Question

Can the exchange–correlation free energy be written as an integral over temperature?

In finite-temperature density functional theory the adiabatic connection gives the exchange–correlation free energy A_xc as an integral over the strength λ of the electron–electron repulsion. I would like to trade λ for a temperature T′ = T/λ², so that every system in the integral has the full repulsion, and arrive at something of the form (T/2) ∫ dT′ U_xc/T′², where U_xc is the exchange–correlation potential energy.

I tried this on the Debye–Hückel electron gas, whose correlation potential energy per electron is −κ/2 in atomic units, κ being the inverse screening length. Integrating from T to ∞ at fixed density I get −κ/6, whereas the integral over λ gives −κ/3. How is the formula derived, and what has to happen to the density along the way?

Answer

The density has to be compressed as the temperature is raised. With the scaled density n_g(r) = g³ n(g r), the thermal connection formula is

A_xc[n; T] = (T/2) ∫_T^∞ dT′ T′⁻² U_xc[n_g; T′],  with g = √(T′/T).  (1)

Each system in the integrand has the full repulsion, a temperature T′ ≥ T, and the original density shrunk in every direction by the factor g. Sections 1 to 4 prove (1), section 5 draws its consequences, and sections 6 and 7 apply it to the Debye–Hückel gas, where the compression supplies your missing factor of 2.

1. Premises and definitions

The electrons are nonrelativistic, move in three dimensions with a constant mass m, and repel each other with the energy e²/(4πεε₀r), where ε is a constant relative permittivity. Lengths are measured in L₀ = 4πεε₀ħ²/(me²) and energies in E₀ = ħ²/(mL₀²), and k_B = 1, so that temperatures are energies. For the free-electron mass and ε = 1 these are Hartree atomic units. For N electrons the kinetic and repulsion operators are

K̂ = −(1/2) Σ_i ∇_i²,  Ŵ = Σ_(i<j) 1/|r_i − r_j|.

The ensemble is grand canonical, with T > 0. A state is a density operator ρ = Σ_a p_a |ψ_a⟩⟨ψ_a|, where the ψ_a are orthonormal antisymmetric wave functions, each with a definite electron number, and the weights p_a ≥ 0 sum to 1. Its kinetic energy, repulsion energy and entropy are

K[ρ] = Tr ρK̂,  W[ρ] = Tr ρŴ,  S[ρ] = −Σ_a p_a ln p_a.

A state is called admissible if these three are finite. The notation ρ → n means that ρ is admissible and has the spin-summed density n(r). For a coupling constant λ ≥ 0 define

Φ_λ[ρ; T] = K[ρ] + λW[ρ] − T S[ρ],  (2)

F_λ[n; T] = min over ρ → n of Φ_λ[ρ; T].  (3)

Two premises are made about the density n and the temperature T of interest.

(P1) The density has a finite mean electron number and a finite Hartree energy

E_H[n] = (1/2) ∫ d³r ∫ d³r′ n(r) n(r′)/|r − r′|.  (4)

(P2) The minimum in (3) is attained for every λ with 0 ≤ λ ≤ 1.

The minimising state is then unique. If two different states both gave the minimum, their equal mixture would have the same density and the average of their K and W. Its entropy would exceed the average, because the von Neumann entropy is strictly concave, and so its Φ_λ would lie below the minimum, which is a contradiction. Call the unique minimiser ρ_λ.

The link to equilibrium is the Gibbs variational principle. In an external potential v(r) and at chemical potential μ, with a finite grand partition function, the Gibbs state minimises Φ_λ[ρ; T] + ∫ d³r (v − μ) n over all states, and the minimum is the grand potential. The second term is the same for all states of the same density. A Gibbs state is therefore the minimiser in (3) for its own density, and the grand potential is the minimum over n of F_λ[n; T] + ∫ d³r (v − μ) n.

The physical system has λ = 1. The Kohn–Sham system has λ = 0, with the same density and temperature. The exchange–correlation free energy is defined as the part of F₁ that is contained in neither F₀ nor the Hartree energy:

A_xc[n; T] = F₁[n; T] − F₀[n; T] − E_H[n].  (5)

The exchange–correlation potential energy is the repulsion energy of the fully interacting state minus the Hartree energy:

U_xc[n; T] = W[ρ₁] − E_H[n].  (6)

Inserting (2) into (5) shows how the two differ:

A_xc − U_xc = (K[ρ₁] − K[ρ₀]) − T (S[ρ₁] − S[ρ₀]).  (7)

Formula (1) thus recovers the kinetic and entropic terms in (7) from repulsion energies.

2. The adiabatic connection at fixed temperature

Hold n and T fixed and take two couplings with 0 ≤ λ₁ < λ₂ ≤ 1. Both minimisers have the density n, so each is a valid trial state in the other's minimisation. Since Φ_λ is linear in λ,

F_λ₂ ≤ Φ_λ₂[ρ_λ₁] = F_λ₁ + (λ₂ − λ₁) W[ρ_λ₁],

F_λ₁ ≤ Φ_λ₁[ρ_λ₂] = F_λ₂ − (λ₂ − λ₁) W[ρ_λ₂].

Together these give

(λ₂ − λ₁) W[ρ_λ₂] ≤ F_λ₂ − F_λ₁ ≤ (λ₂ − λ₁) W[ρ_λ₁].  (8)

Comparing the outer members of (8) shows that W[ρ_λ] does not increase with λ. It lies between the finite values W[ρ₁] and W[ρ₀], and a bounded monotonic function is Riemann integrable.

Now divide the interval from 0 to λ into M equal steps and add the inequalities (8) for all the steps. The middle terms telescope to F_λ − F₀. The left and right members become the lower and upper Riemann sums of the repulsion energy, which differ by (λ/M)(W[ρ₀] − W[ρ_λ]). This difference tends to zero as M → ∞, so F_λ − F₀ equals the integral of the repulsion energy over the coupling. With the abbreviation

X(λ) = W[ρ_λ] − E_H[n],  (9)

the result reads

F_λ[n; T] − F₀[n; T] − λE_H[n] = ∫₀^λ dλ′ X(λ′).  (10)

At λ = 1 the left side is the definition (5), and we have the adiabatic connection formula

A_xc[n; T] = ∫₀¹ dλ X(λ).  (11)

The argument needs no derivative of ρ_λ with respect to λ. The integrand is nonincreasing and ends at X(1) = U_xc[n; T]. For λ < 1 it refers to a system with weakened repulsion, and the next step expresses it through a system with the full repulsion.

3. Scaling of coordinates, coupling and temperature

For g > 0 and any N-electron wave function define

ψ_g(r₁, …, r_N) = g^(3N/2) ψ(g r₁, …, g r_N),  (12)

with the spin variables unchanged. In any matrix element substitute s_i = g r_i. The Jacobian g^(−3N) cancels the two prefactors, so scalar products are preserved. The map is therefore unitary, and its inverse is the scaling by 1/g. For a state ρ, let D_g ρ be the state with the same weights p_a and the scaled wave functions.

The same substitution gives the behaviour of each ingredient of (2) and (3).

Density: one coordinate is left unintegrated, so one factor g³ survives, and D_g ρ has the density n_g(r) = g³ n(g r). Its integral equals that of n, so the mean electron number is unchanged.

Kinetic energy: each gradient with respect to r_i is g times the gradient with respect to s_i, and K̂ contains two gradients, which gives g².

Repulsion: 1/|r_i − r_j| = g/|s_i − s_j|, which gives one factor g. The same holds for the double integral (4).

Entropy: it depends on the weights, and these are unchanged.

In summary,

K[D_g ρ] = g² K[ρ],  W[D_g ρ] = g W[ρ],  S[D_g ρ] = S[ρ],  E_H[n_g] = g E_H[n].  (13)

The three terms of (2) acquire three different powers of g. They acquire the common factor g² if the coupling is multiplied by g and the temperature by g²:

Φ_gλ[D_g ρ; g²T] = g² K[ρ] + (gλ) g W[ρ] − g²T S[ρ] = g² Φ_λ[ρ; T].  (14)

Here Φ_gλ means Φ at the coupling gλ. Because D_g is invertible and preserves admissibility, it maps the states of density n one to one onto the states of density n_g. By (14) it multiplies the quantity to be minimised by the positive constant g², so it maps the minimiser onto the minimiser. Hence

F_gλ[n_g; g²T] = g² F_λ[n; T],  (15)

and the minimising state for density n_g, coupling gλ and temperature g²T is D_g ρ_λ. Its existence and uniqueness follow from those of ρ_λ, so the scaled problem requires no further premise.

For 0 < λ ≤ 1 choose g = 1/λ. The scaled coupling is then 1, and D_g ρ_λ is the fully interacting minimiser for the density n_g at the temperature T/λ². Apply the definition (6) to that system and use (13):

U_xc[n_g; T/λ²] = W[D_g ρ_λ] − E_H[n_g] = g (W[ρ_λ] − E_H[n]) = X(λ)/λ.

Solving for the adiabatic-connection integrand,

X(λ) = λ U_xc[n_g; T/λ²],  with g = 1/λ.  (16)

The external potential of the scaled system follows in the same way. Suppose that ρ_λ is the Gibbs state of a potential v_λ(r) at chemical potential μ. If ψ is an eigenfunction of K̂ + λŴ + Σ_i v_λ(r_i) with energy E, then ψ_g is an eigenfunction of K̂ + gλŴ + Σ_i g² v_λ(g r_i) with energy g²E. At chemical potential g²μ and temperature g²T, every Boltzmann exponent (E − μN)/T keeps its value. With g = 1/λ, the state D_g ρ_λ is therefore the equilibrium state of fully interacting electrons in the potential g² v_λ(g r).

4. The change of variable

Insert (16) into (11). Since X is bounded, the single point λ = 0 does not affect the integral, which is the limit of integrals starting at a small positive λ:

A_xc[n; T] = ∫₀¹ dλ λ U_xc[n_(1/λ); T/λ²].  (17)

Take the temperature of the scaled system, T′ = T/λ², as the variable. It decreases smoothly and monotonically with λ, and

λ² = T/T′,  2λ dλ = −T dT′/T′²,  g = 1/λ = √(T′/T).  (18)

The limit λ → 0 becomes T′ → ∞, and λ = 1 becomes T′ = T. Reversing the limits absorbs the minus sign:

A_xc[n; T] = (T/2) ∫_T^∞ dT′ T′⁻² U_xc[n_g; T′],  with g = √(T′/T).

This is (1). It holds for Coulomb repulsion in three dimensions, in the grand canonical ensemble, for every density and temperature that satisfy (P1) and (P2). The factor 1/2 and the weight T/T′² both come from the product λ dλ, in which the factor λ is the one supplied by (16).

5. Consequences

Exchange and correlation separate. Define the exchange free energy as the Kohn–Sham end of the integrand, A_x[n; T] = X(0) = W[ρ₀] − E_H[n]. Zero coupling stays zero under scaling, so D_g ρ₀ is the Kohn–Sham state for n_g at g²T, and (13) gives

A_x[n_g; g²T] = g A_x[n; T].  (19)

With t = T′/T, so that g = √t, the exchange part of the integrand contributes

(1/2) ∫₁^∞ dt t⁻² t^(1/2) A_x[n; T] = A_x[n; T].

The thermal integral thus reproduces exchange. Subtracting this identity from (1), with A_c = A_xc − A_x and U_c = U_xc − A_x, leaves

A_c[n; T] = (T/2) ∫_T^∞ dT′ T′⁻² U_c[n_g; T′].  (20)

The signs are fixed. Because X does not increase, its average (11) lies between X(1) and X(0). Hence U_xc ≤ A_xc ≤ A_x, or equivalently U_c ≤ A_c ≤ 0, and the difference (7) is nonnegative.

The integral can be stopped at a finite temperature. Let T₂ = G²T with G > 1. By (18), the part of (1) above T₂ is the integral of X from 0 to 1/G; call it R. Evaluate R with (10) at λ = 1/G. Equation (15) turns the first two terms into F₁[n_G; T₂]/G² and F₀[n_G; T₂]/G², and (13) turns the third into E_H[n_G]/G². So R = A_xc[n_G; T₂]/G², and

A_xc[n; T] = (T/T₂) A_xc[n_G; T₂] + (T/2) ∫_T^T₂ dT′ T′⁻² U_xc[n_g; T′].  (21)

On the interval from 0 to 1/G the function X lies between X(1/G) and X(0). Multiplying these bounds by the length 1/G of the interval and using (16) gives

U_xc[n_G; T₂]/G² ≤ R ≤ A_x[n; T]/G.  (22)

Since X is bounded, R tends to zero at least as fast as 1/G = √(T/T₂).

The formula can be inverted. Assume in addition that X is continuous at λ = 1 and that A_xc[n_g; T] is continuously differentiable in g and T. The left side of (21) does not depend on T₂. Differentiate with respect to T₂ and let T₂ → T, where dG/dT₂ = 1/(2T):

0 = −A_xc/T + ∂A_xc/∂T + (1/(2T)) ∂A_xc[n_g; T]/∂g + U_xc/(2T).

The temperature derivative is taken at fixed density, and the derivative with respect to g at fixed temperature and at g = 1. Multiplying by 2T gives

U_xc = 2A_xc − 2T ∂A_xc/∂T − ∂A_xc[n_g; T]/∂g.  (23)

6. The Debye–Hückel electron gas

Take a spin-unpolarised gas of uniform density n in a neutralising background. It is treated as the limit of ever larger regions of uniform density, with the premise that the energies per electron converge. The bounds X(1) ≤ X(λ) ≤ X(0) then allow the limit to pass through the integral, by dominated convergence. Lower-case letters denote energies per electron. Scaling keeps the electron number and replaces the density by g³n = t^(3/2) n, so (1) becomes

a_xc(n, T) = (1/2) ∫₁^∞ dt t⁻² u_xc(t^(3/2) n, tT).  (24)

Write the density of electron pairs at separation r as n²[1 + h(r)]. The 1 in the bracket produces the Hartree energy, which (9) subtracts, so the integrand of (11) per electron is

x(λ) = (n/2) ∫ d³r h(r)/r = 2πn ∫₀^∞ dr r h(r).  (25)

The model is defined by three premises: the Kohn–Sham occupations are Maxwellian; screening is classical and linear at all distances; and the exchange and screening parts of the pair correlation function add, h = h_x + h_c.

For the exchange part, the occupation of a plane wave of wave vector k and given spin is

f(k) = η exp(−k²/(2T)),  η = (n/2)(2π/T)^(3/2),

where η is fixed by requiring the density n/2 for each spin. The one-body density matrix for one spin is the Fourier transform of this Gaussian:

γ(r) = ∫ d³k (2π)⁻³ f(k) exp(i k·r) = (n/2) exp(−Tr²/2).

Wick's theorem for a noninteracting grand canonical state gives n² h_x = −2γ², where the 2 counts the spins. Thus h_x(r) = −(1/2) exp(−Tr²), and (25) yields

a_x = −πn ∫₀^∞ dr r exp(−Tr²) = −πn/(2T) = −κ²/8,  with κ² = 4πn/T.  (26)

For the screening part, put one electron at the origin and let φ(r) be the potential energy of another electron in the field of the first and of its screening cloud. The linearised Boltzmann factor gives h_c = −φ/T. The background cancels the mean density, so Poisson's equation at coupling λ is

∇²φ = −4πλ [δ(r) + n h_c(r)] = −4πλ δ(r) + λκ²φ.

The solution that vanishes at infinity is φ(r) = (λ/r) exp(−√λ κr). Its contribution to (25) is

−(2πnλ/T) ∫₀^∞ dr exp(−√λ κr) = −2πnλ/(T √λ κ) = −√λ κ/2.

Adding the two parts gives

x(λ) = −κ²/8 − √λ κ/2,  u_xc(n, T) = x(1) = −κ²/8 − κ/2.  (27)

The second term of u_xc is your correlation potential energy, u_c = −κ/2.

Along the path in (24) the density grows as g³ and the temperature as g². The ratio n/T therefore grows as g, and κ becomes √g κ:

u_xc(g³n, g²T) = −g κ²/8 − √g κ/2.  (28)

Setting g = 1/λ in (28) and multiplying by λ returns x(λ) of (27), so the model obeys the scaling relation (16).

The model is adopted for states in which three ratios are small. They are the largest occupation η, the ratio ζ = κ/T of the bare repulsion at one screening length to the temperature, and the ratio ξ = κ/√T of the thermal length 1/√T to the screening length. Along the path η is constant, ζ falls as g^(−3/2), and ξ falls as g^(−1/2). If the three are small at the starting point, they are small over the whole range of integration, although the density grows without bound.

Now insert (28), with g = √t, into (24):

a_xc = −(κ²/16) ∫₁^∞ dt t^(−3/2) − (κ/4) ∫₁^∞ dt t^(−7/4).

The two integrals are 2 and 4/3, so

a_xc = −κ²/8 − κ/3.  (29)

The correlation free energy is a_c = −κ/3, two thirds of u_c. Integrating x(λ) of (27) directly over λ gives the same result, since ∫₀¹ dλ √λ = 2/3. For the uniform gas the inverse relation (23) reads u_xc = 2a_xc − 2T ∂a_xc/∂T − 3n ∂a_xc/∂n. It multiplies the exchange term, proportional to n/T, by 2 + 2 − 3 = 1. It multiplies the correlation term, proportional to √(n/T), by 2 + 1 − 3/2 = 3/2. This restores u_xc of (27).

In your calculation the density stayed fixed, so that κ fell as t^(−1/2), whereas on the path of (24) it rises as t^(1/4). That gives

(1/2) ∫₁^∞ dt t⁻² u_xc(n, tT) = −(κ²/16) ∫₁^∞ dt t⁻³ − (κ/4) ∫₁^∞ dt t^(−5/2) = −κ²/32 − κ/6.  (30)

Leaving out the compression thus yields half of the correlation free energy and a quarter of the exchange free energy.

7. Numerical illustration

Consider the conduction electrons of a model doped semiconductor with one parabolic band, the ionised donors being smeared into the uniform background. Take an assumed effective mass m = 0.1 mₑ, where mₑ is the free-electron mass, and an assumed relative permittivity ε = 12. Both belong to the Hamiltonian and keep their values along the path, and all the results below are those of this model. Let the electron density be 10¹⁵ cm⁻³ and the temperature 300 K.

The units of section 1 are then L₀ = 6.35 nm and E₀ = 18.9 meV. In these units n = 2.56 × 10⁻⁴, T = 1.37 and κ = 0.0485, which corresponds to a screening length of 131 nm. The three ratios are η = 0.00126, ζ = 0.0355 and ξ = 0.0415, all below 1/20.

Equations (26) and (27) give, per electron, a_x = −0.00556 meV and u_c = −0.458 meV, so that u_xc = −0.464 meV. The part of the integral (24) accumulated from t = 1 to t = g² is

I(g) = a_x (1 − 1/g) + (2/3) u_c (1 − g^(−3/2)).  (31)

The table follows the fully interacting gas along the path, with u_xc from (28) and I from (31).

g | T′ (K) | density (cm⁻³) | u_xc (meV) | I(g) (meV)
1 | 300 | 10¹⁵ | −0.464 | 0
2 | 1200 | 8.00 × 10¹⁵ | −0.659 | −0.200
4 | 4800 | 6.40 × 10¹⁶ | −0.939 | −0.271
10 | 30000 | 1.00 × 10¹⁸ | −1.50 | −0.301

The magnitude of u_xc grows along the path, and the weight t⁻² makes the integral converge. Stopping at G = 10 collects 96.7 percent of the total. The bounds (22) on the remainder then place a_xc between −0.316 meV and −0.301 meV, and the remainder itself, from (21), is −0.0102 meV.

Numerical quadrature of (24) gives −0.311 meV per electron. The closed form (29) gives the same value, a_xc = −0.311 meV, of which a_c = −0.305 meV is correlation. The kinetic and entropic terms (7) amount to a_xc − u_xc = 0.153 meV per electron. The fixed-density integral (30) gives −0.154 meV, which is 49.6 percent of the exchange–correlation free energy obtained with the compressed densities.

The plot below shows the integrals (24) and (30) accumulated from T up to a temperature T′, both starting from the gas at 10¹⁵ cm⁻³ and 300 K. With the density compressed, the curve is I(g) of (31) and approaches a_xc = −0.311 meV, the value of the integral over λ. At fixed density the curve starts with the same slope but levels off sooner, at −0.154 meV, about half of that value.

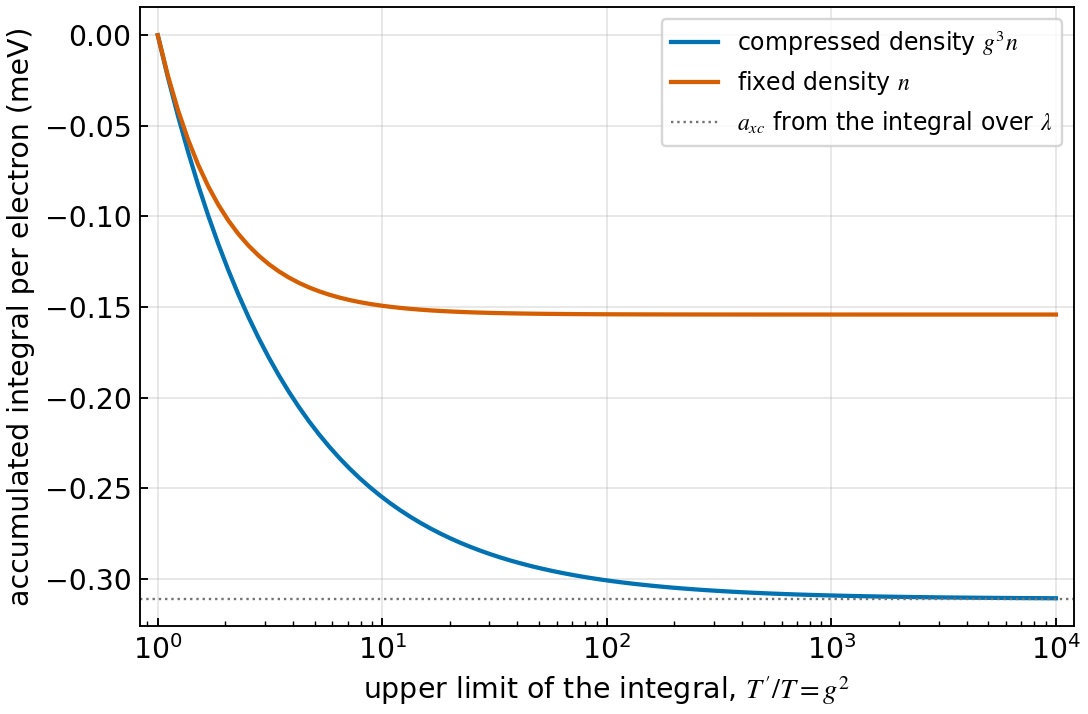

